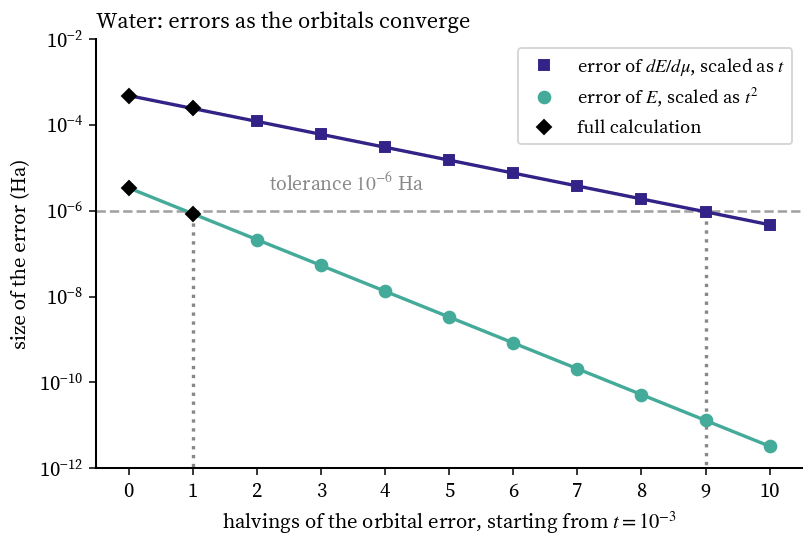

Start with the two black diamonds at zero halvings. They belong to one water molecule in one slightly wrong electronic state, computed with the PBE functional in a small basis (6-31G*). Each occupied orbital $i$ of the converged solution has received a virtual admixture $t\,u_{ai}$ from the virtual orbitals $a$, with $\sum u_{ai}^2=1$ and $t=10^{-3}$. The direction $u$ is the first-order response of the orbitals to $\mu$, the parameter that sets the strength of the gradient correction in PBE exchange. To first order, orbitals lag behind in this direction when $\mu$ has been changed and the density has not yet followed.

The lower diamond is the error of the energy $E$. The upper one is the error of $dE/d\mu$, evaluated as the explicit derivative of the functional at fixed density. That formula is exact at self-consistency, where the density response drops out.

Now halve $t$. In the second pair of diamonds, again from full calculations, the derivative error has fallen by a factor of 2.000 and the energy error by 4.000. This is how errors proportional to $t$ and $t^2$ behave. The coloured markers extend these two laws to smaller $t$. The reason for them lies in the virtual–occupied elements $F_{ai}$ of the Kohn–Sham matrix:

$$\delta E=4t\sum_{ai}F_{ai}u_{ai}+O(t^2),\qquad
\delta\!\left(\frac{\partial E}{\partial\mu}\right)=4t\sum_{ai}\frac{\partial F_{ai}}{\partial\mu}\,u_{ai}+O(t^2).$$

Self-consistency sets every $F_{ai}$ to zero. It does not do the same for $\partial F_{ai}/\partial\mu$, taken at fixed density and orbitals. The stationarity that removes the response from the exact derivative therefore gives that derivative no second-order protection of its own. Another direction $u$ would change the height of the blue line, and the linear term could even cancel in the sum.

The dashed line adds a demand: an error of at most $10^{-6}$ Ha. As $\mu$ is dimensionless, the same number can be applied to both quantities, although using it for both is a choice. Where the teal line meets the demand, go straight up the figure to the dark blue line. The derivative is still about 2.4 decades too inaccurate. One halving gains it only $\log_{10}2\approx0.30$ decade, so the remaining work is $2.4/0.30\approx8$ halvings, the distance between the feet of the two dotted lines.

A stricter demand widens this distance. Lower the dashed line by two decades, and the teal crossing moves right by $2/0.60\approx3.3$ halvings, the blue one by twice as many.

The right-hand dotted line finally turns the figure into a convergence criterion. Eliminating $t$ between the two laws gives

$$|\delta E|=c\,\left|\delta\!\left(\frac{dE}{d\mu}\right)\right|^2,\qquad
c\approx\frac{3.4\times10^{-6}}{(4.8\times10^{-4})^2}\approx15\ \mathrm{Ha}^{-1},$$

with the numbers taken from the first pair of diamonds. Insert the tolerance for the derivative error and compare the result with the teal marker on that dotted line. Along this direction, this is the energy accuracy that must be reached before the derivative is good to $10^{-6}$ Ha. For a total energy of $-76.32$ Ha it means about thirteen significant figures, where accumulated rounding can begin to matter.

A better quantity to monitor is $F_{ai}$ itself, which near the solution is linear in the orbital error. Let $U_{ai}$ be the orbital response per unit change of $\mu$, so that $U=\|U\|u$. The same symmetric matrix of second derivatives turns an orbital error into $F_{ai}$ and $U_{ai}$ into $-\partial F_{ai}/\partial\mu$. To first order, an error in any direction therefore obeys

$$\left|\delta\!\left(\frac{\partial E}{\partial\mu}\right)\right|=4\left|\sum_{ai}U_{ai}F_{ai}\right|\le4\,\|U\|\,\|F\|,$$

where $\|\cdot\|$ is the root of the sum of squares over all pairs $ai$. Relaxation of the density contributes $-0.0342$ Ha to $d^2E/d\mu^2$. Dividing by the signed slope of the derivative error, $-0.483$ Ha per unit $t$, gives $\|U\|\approx0.071$. A residual norm $\|F\|$ below about $3.5\times10^{-6}$ Ha thus secures the derivative to $10^{-6}$ Ha, without asking the energy to resolve a square.